# Leakage threshold of parallel fins: the large-$n$ assumption

## Model and large-$n$ result

**Setting.** Silicon power switch, $n=$ 20 identical fins in parallel, threshold spread $s=$ 20 mV, $T=$ 300 K.

**Premises.**

- n-channel fins, all with the same gate and drain bias, all below threshold.
- Fin current $I_i=I_1\exp[(V_G-V_i)/v]$, with $v=mk_BT/q$ and $q>0$ the elementary charge. $I_1$ and $m$ are the same for all fins.
- Thresholds $V_i=V_0+u_i$, with $u_i$ independent, Gaussian, of mean 0 and variance $s^2$.
- Slope factor $m=$ 1.1, an assumed value. Hence $v=$ 28.4 mV.

**Definition.** The leakage threshold $V_L$ is the common threshold that would give $n$ equal fins the same total current:

$$V_L=-v\ln\Big[\frac1n\sum_{i=1}^n e^{-V_i/v}\Big].$$

**Large-$n$ result.** With $a=s^2/v^2$ and $w=e^{a}$,

$$\mathrm E[V_L]\simeq V_0-\frac{s^2}{2v},\qquad \mathrm{Var}[V_L]\simeq\sigma_n^2\equiv\frac{v^2}{n}(w-1).$$

Since $(w-1)/a=1+a/2+\dots$, the variance reduces to the linear average $s^2/n$ for $s\ll v$.

The assumption examined here is that $n$ is large.

## Where the assumption enters

The Gaussian average is $\mathrm E[e^{-u/v}]=e^{a/2}$. Divide it out:

$$y_i=e^{-u_i/v-a/2},\qquad \mathrm E[y_i]=1,\qquad \delta=\frac1n\sum_i(y_i-1).$$

Then, for every $n$,

$$V_L=V_0-\frac{s^2}{2v}-v\ln(1+\delta).$$

Large $n$ is used to replace $\ln(1+\delta)$ by $\delta$:

- Mean: $\mathrm E[\delta]=0$, so the last term drops out.
- Variance: $v^2\,\mathrm E[\delta^2]=v^2(w-1)/n$.

A single fin exposes the error. For $n=1$, $V_L=V_1$, whose mean is $V_0$, with no shift at all.

## First correction, derived

**Moments of one fin.** From $\mathrm E[y^k]=w^{k(k-1)/2}$,

$$\mu_2=\mathrm E[(y-1)^2]=w-1,$$

$$\mu_3=\mathrm E[(y-1)^3]=w^3-3w+2=(w-1)^2(w+2).$$

**Moments of the average.** By independence,

$$\mathrm E[\delta^2]=\frac{\mu_2}{n},\qquad \mathrm E[\delta^3]=\frac{\mu_3}{n^2},\qquad \mathrm E[\delta^4]=\frac{3\mu_2^2}{n^2}+O(n^{-3}).$$

**Why the series may be averaged.** Keep $s/v$ fixed as $n$ grows.

- All moments of $y$ are finite, so by Markov's inequality the probability of $|\delta|>1/2$ falls faster than any power of $1/n$.
- The inequality of arithmetic and geometric means gives $\frac1n\sum\ln y_i\le\ln(1+\delta)\le\delta$, so the moments of the logarithm stay bounded.
- By the Cauchy–Schwarz inequality, the region $|\delta|>1/2$ then contributes less than any power of $1/n$. Inside $|\delta|\le1/2$ the Taylor series applies.

**Mean.** With $\ln(1+\delta)=\delta-\delta^2/2+\dots$,

$$\boxed{\mathrm E[V_L]=V_0-\frac{s^2}{2v}+\frac{v}{2n}(w-1)+O(n^{-2})}$$

The correction equals $\sigma_n^2/(2v)$. Thus

$$\mathrm E[V_L]=V_0-\frac{s^2-\sigma_n^2}{2v}+O(n^{-2}).$$

**Sign.** $-\ln$ is strictly convex and $\mathrm E[1+\delta]=1$. Jensen's inequality therefore puts $\mathrm E[V_L]$ above $V_0-s^2/(2v)$ for every finite $n$ and $s>0$.

**Variance.** Square the series:

$$\ln^2(1+\delta)=\delta^2-\delta^3+\tfrac{11}{12}\delta^4+\dots$$

Average it, then subtract the squared mean $\mu_2^2/(4n^2)$:

$$\frac{\mathrm{Var}[V_L]}{v^2}=\frac{\mu_2}{n}+\frac{1}{n^2}\Big(\frac52\mu_2^2-\mu_3\Big)+O(n^{-3}).$$

Insert the moments:

$$\boxed{\mathrm{Var}[V_L]=\frac{v^2}{n}(w-1)-\frac{v^2}{n^2}(w-1)^2\Big(w-\frac12\Big)+O(n^{-3})}$$

Since $w>1$, the first correction lowers the variance.

**Small-spread check.** To order $s^2$ the corrected shift is $-(1-1/n)\,s^2/(2v)$. It vanishes for $n=1$, as it must.

## Size in the 20-fin switch

Here $a=$ 0.495 and $w=$ 1.64.

- The mean rises by 0.455 mV, which is 6.5 % of the large-$n$ shift.
- The variance changes by −3.6 %.
- Linear averaging, $s/\sqrt n$, would give a standard deviation of 4.47 mV.

**Independent evaluation at finite $n$.** Write $L=\ln(1+\delta)$. For $\epsilon>0$,

$$\int_0^\infty t^{\epsilon-1}\big[e^{-t}-e^{-t(1+\delta)}\big]dt=\Gamma(\epsilon)\big[1-e^{-\epsilon L}\big].$$

Expand the right side in $\epsilon$. The terms of order 0 and 1 are $L$ and $-\gamma L-L^2/2$, with $\gamma$ Euler's constant. By independence the average of $e^{-t(1+\delta)}$ is $M(t/n)^n$, where $M(\tau)=\mathrm E[e^{-\tau y}]$. Define

$$J_k=\int_0^\infty(\ln t)^k\big[e^{-t}-M(t/n)^n\big]\frac{dt}{t},\qquad k=0,1.$$

Then

$$\mathrm E[L]=J_0,\qquad \mathrm{Var}[L]=-2J_1-2\gamma J_0-J_0^2.$$

Multiplication by $-v$ and $v^2$ gives the contributions to the mean and variance of $V_L$. No expansion in $1/n$ is involved.

| Quantity | Large $n$ | With first correction | Quadrature |
|---|---:|---:|---:|
| $V_0-\mathrm E[V_L]$ (mV) | 7.03 | 6.58 | 6.59 |
| Standard deviation of $V_L$ (mV) | 5.09 | 4.99 | 5.01 |

In both rows the first correction brings the result closer to the quadrature value.

Replacing $\ln(1+\delta)$ by $\delta$ removes the dependence of the mean shift $V_0-\mathrm E[V_L]$ on $n$; the plot restores it to first order, for $s=$ 20 mV, $T=$ 300 K and $m=$ 1.1. The corrected curve approaches the large-$n$ line from below and runs close to the quadrature value at $n=$ 20. At $n=1$ the first correction is too large: it makes the shift negative, where the exact value is zero.

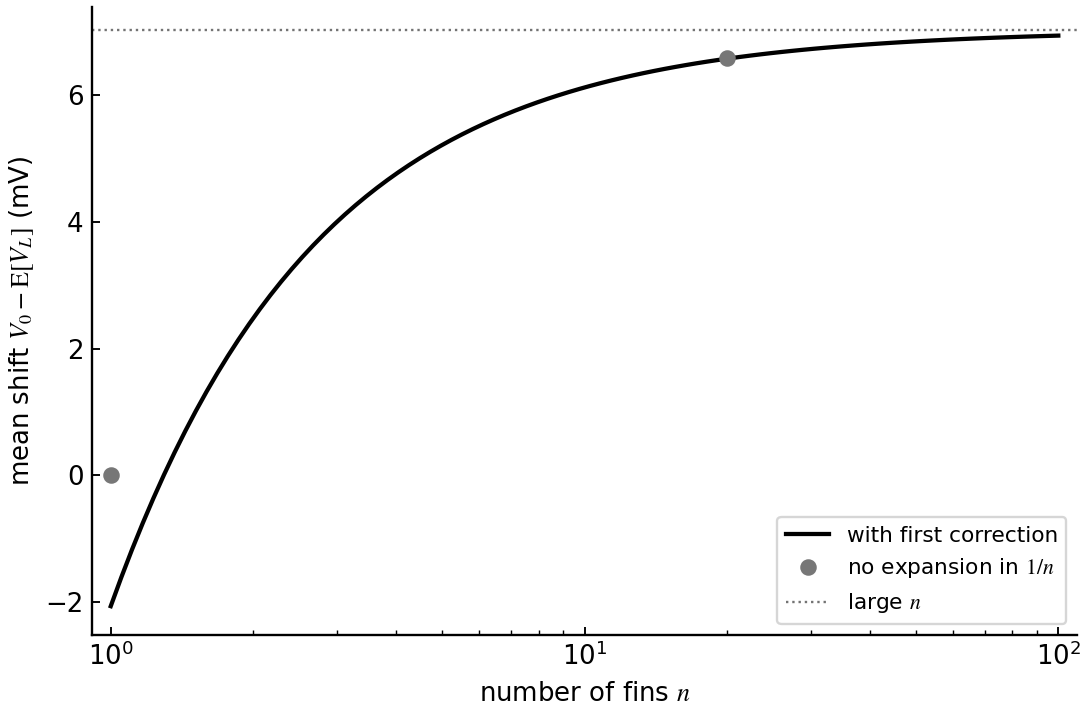

## Consequences

**Mean current versus typical current.** The mean total current per fin does not depend on $n$, because $\mathrm E[1+\delta]=1$. The geometric mean over many switches does: it is $e^{\mathrm E[L]}$ times the arithmetic mean. To first order it lies lower by the fraction $(w-1)/(2n)$, here 1.6 %. The correction to $\mathrm E[V_L]$ is this difference expressed as a voltage.

**How many fins count as many?** The ratio of the first mean correction to the large-$n$ shift is

$$\frac{\sigma_n^2}{s^2}=\frac{w-1}{na}.$$

For the ratio to fall below a chosen 1 %, the model switch needs at least 130 fins. The requirement grows with $s/v$, since $(e^a-1)/a$ increases with $a$.